Orthogonality exponent of a muon tunnelling in a metal: an inverse problem

A particle that tunnels between two sites in a metal changes the potential seen by the conduction electrons. The overlap of the two electronic ground states vanishes as a power of the level spacing, and the exponent K of this power governs the temperature dependence of the hopping rate. We derive both relations and then invert them, to obtain K, the scattering phase shift and the tunnelling amplitude from a set of rates.

Data and model

A positive muon hops between the octahedral sites of face-centred cubic Cu. The following values of its total escape rate ν from a site were made up for this exercise. The temperatures are taken as free of error, and each ln ν has an independent Gaussian error of standard deviation σ = 0.05.

T (K)     ν (s⁻¹)
0.5     3.22 × 10⁵
1.0     1.92 × 10⁵
2.0     1.33 × 10⁵
4.0     7.9 × 10⁴
8.0     5.4 × 10⁴

The model is a gas of free, non-interacting electrons, with an assumed density of 1 electron per atom. The muon scatters them in the s wave, independently of spin, with phase shift δ at the Fermi energy. All sites have the same energy and hold one muon level each. Lattice vibrations enter through a temperature-independent factor absorbed in the tunnelling amplitude Δ. The parameters inferred below belong to this model.

The octahedral sites form a face-centred cubic lattice themselves, so each has 12 nearest neighbours at the distance a = d/√2, where d is the cube edge. With four electrons per cube the Fermi wave number is k_F = (12π²)^(1/3)/d. The edge cancels from the product z = k_F a = 3.473.

Overlap of the two Fermi seas

Let S₁ and S₂ be the scattering matrices at the Fermi energy for the muon at R₁ and at R₂. Write the eigenvalues of S₁†S₂ as exp(2iθ_j), on the branch |θ_j| ≤ π/2 that goes to zero with a. Anderson's orthogonality theorem for non-interacting fermions, in its many-channel form, states that as the level spacing ε goes to zero

|⟨Ψ₁|Ψ₂⟩| ∝ ε^K,   K = ½ Σ_j (θ_j/π)²,   (1)

where the sum runs over orbital channels and both spins.

As a function of the direction n on the Fermi sphere, the normalised s wave centred on R_i is |i⟩ = exp(−ik_F n·R_i)/√(4π). Averaging over directions gives

⟨1|2⟩ = (sin z)/z ≡ s,   x ≡ s².

Each scatterer multiplies its own s wave by exp(2iδ) and leaves the orthogonal functions unchanged:

S_i = 1 + q|i⟩⟨i|,   q = exp(2iδ) − 1.

Hence S₁†S₂ is the identity outside the plane spanned by |1⟩ and |2⟩. Within that plane its determinant is exp(−2iδ) exp(2iδ) = 1, so its eigenvalues are exp(±2iθ). Since q + q* = −4 sin²δ and |q|² = 4 sin²δ, its trace in the plane is

2 cos 2θ = 2 + q + q* + |q|²x = 2 − 4(1 − x) sin²δ.

Choosing θ ≥ 0, we find

sin θ = √(1 − x) |sin δ|.   (2)

Two channels and two spins give four equal terms in (1), so K = 2θ²/π². Converting the sine in (2) to a tangent gives

K = (2/π²) arctan²[√(1 − x) tan δ / √(1 + x tan²δ)].   (3)

Because θ ≤ π/2, the exponent obeys K ≤ 1/2. Define a potential strength V by tan δ = −πρV, with ρ the density of states per spin at the Fermi energy. For |ρV| ≪ 1, equation (3) becomes K = 2(ρV)²(1 − x).

From the exponent to the rate

We represent the low-energy electron–hole pairs by an Ohmic bath of oscillators. With Pauli matrices τ_x and τ_z acting on the two sites,

H/ħ = −(Δ/2)τ_x + (τ_z/2) Σ_k λ_k(b_k + b_k†) + Σ_k ω_k b_k†b_k,

J(ω) = Σ_k λ_k² δ_D(ω − ω_k) = 2αω exp(−ω/ω_c),

where δ_D is the Dirac function and ω_c a cutoff. A hop displaces mode k by λ_k/ω_k. The two bath ground states therefore overlap by exp[−½ ∫dω J(ω)/ω²], which is proportional to ε^α when the integral starts at ε/ħ ≪ ω_c. Matching this to (1) fixes α = K.

The golden rule in Δ, with the bath in thermal equilibrium about the initial site, gives the rate of hopping to one neighbour:

w = (Δ²/4) ∫dt exp[−Q(t)],

Q(t) = ∫dω [J(ω)/ω²] [(1 − cos ωt) coth(ħω/2k_BT) + i sin ωt].

Time runs over the whole real axis and ω over positive values. Put u = πk_BTt/ħ and y = πk_BT/(ħω_c). The zero-temperature part of Q is 2·K ln(1 + iω_c t). For y ≪ 1 the thermal part is 2·K ln[(sinh u)/u]. We work in the scaling limit, y → 0 at fixed u, where ω_c t = u/y is large and

exp(−Q) = y^(2·K) |sinh u|^(−2·K) exp(−iπK sgn u).

For 0 < K < 1/2 the integral over u converges and contains the factor

B(K) = 2 cos(πK) ∫₀^∞ du (sinh u)^(−2·K) = √π Γ(K)/Γ(K + ½).

Treating the hops to the 12 neighbours as independent, and using dt = du/(yω_c), we obtain

ν = 12w = 3(Δ²/ω_c) B(K) y^(2·K−1).   (4)

This description by a rate presupposes that ν is small compared with 2πKk_BT/ħ, the rate at which the integrand decays.

Equation (4) contains Δ and ω_c in the combination Δω_c^(−K), so the data cannot separate them. We fix the cutoff by the convention ħω_c = k_BΘ_D, where Θ_D = 343 K is the Debye temperature of Cu (compiled value, Wikipedia).

Inversion

Let T₀ = 2 K be the geometric mean of the five temperatures, and put ξ_i = ln(T_i/T₀), so that Σξ_i = 0. Equation (4) is the straight line ln ν = ln ν₀ + mξ, with slope m = 2·K − 1. Least squares gives

ln ν₀ = (1/5) Σ ln ν_i,   m = Σ ξ_i ln ν_i / Σ ξ_i².   (5)

The data yield ν₀ = 1.29 × 10⁵ s⁻¹ and m = −0.643, with χ² = 2.5 for three degrees of freedom. Thus K = (1 + m)/2 = 0.178, inside the range required for (4).

Next, θ = π√(K/2) = 0.938 rad, and the geometry gives x = 0.00876. Solving (2),

δ = arcsin[sin θ/√(1 − x)] = 0.944 rad.   (6)

This is the solution between 0 and π/2. The values ±δ + nπ, with integer n, give the same K, so the rates do not distinguish attraction from repulsion.

Finally, with y₀ the value of y at T₀, equation (4) gives

Δ² = ν₀ω_c y₀^(1−2·K)/[3B(K)],   (7)

and ħΔ = 9.6 × 10⁻⁸ eV.

Propagation of errors

The estimates (5) are linear in the ln ν_i. Their variances are σ²/5 and σ²/Σξ_i², and their covariance is proportional to Σξ_i and vanishes. Hence K and ln ν₀ are independent, and

σ_K = σ/(2√(Σξ_i²)) = 0.011.

For δ and Δ we propagate errors to first order. The logarithmic differential of (2) is cot θ dθ = cot δ dδ − dx/[2(1 − x)]. Inserting dθ = ½ θ dK/K and dx = 2(cos z − s) s dz/z gives

dδ = tan δ [½ θ cot θ dK/K + s(cos z − s) dz/(z(1 − x))].   (8)

We allow an assumed relative standard deviation of 0.02 in z, independent of the rates. The two terms then contribute 0.030 rad and 0.0022 rad, to be added in quadrature. The error of the rates dominates.

Taking the logarithm of (7) and differentiating at fixed ω_c gives

d ln Δ = ½ d ln ν₀ + g dK,   g = ln(1/y₀) + ½[ψ(K + ½) − ψ(K)],

where ψ is the digamma function. Here g = 6.32, and

(σ_Δ/Δ)² = ¼(σ²/5) + g²σ_K².

The overall level of the rates contributes 0.011 to σ_Δ/Δ and the slope contributes 0.072. The slope dominates, because its error is multiplied by g, which contains the logarithmic distance from k_BT₀ to the cutoff.

The inferred parameters are

K = 0.178 ± 0.011,
δ = (0.94 ± 0.03) rad,
ħΔ = 9.6 × 10⁻⁸ eV, with relative standard deviation 0.073.

Consequences

The ratio ħν/(2πKk_BT) falls with temperature according to (4). At the lowest temperature it is 4.4 × 10⁻⁶, so the inferred parameters satisfy the condition for a rate description at all five points.

By Friedel's sum rule, an s-wave scatterer displaces 2δ/π electrons. Screening the muon's unit charge in this wave alone would require δ = π/2, for which (2) gives the largest exponent the geometry allows, (2/π²) arccos²|s| = 0.442. To first order, the assumed error in z gives this limit a standard deviation of 0.010. With this error and σ_K added in quadrature, the limit lies 17 standard deviations above the inferred K. The exercise data are therefore described by an s-wave scatterer with a free phase shift, and they exclude one that screens the whole charge.

Temperature enters (4) as a power, so on logarithmic axes each K gives a straight line of ν against T, drawn in the figure with the rate at T₀ = 2 K held at ν₀. The five rates follow the fitted line, with K = 0.178 and slope −0.643. Full screening, with K = 0.442, would give a slope of only −0.12, far too shallow for the data.

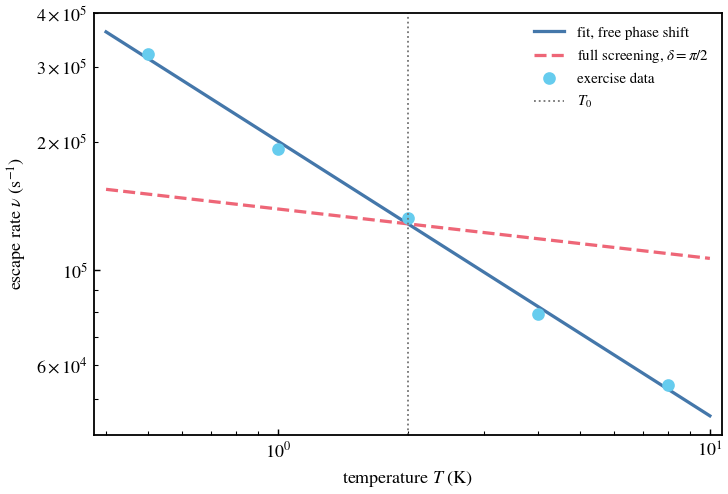

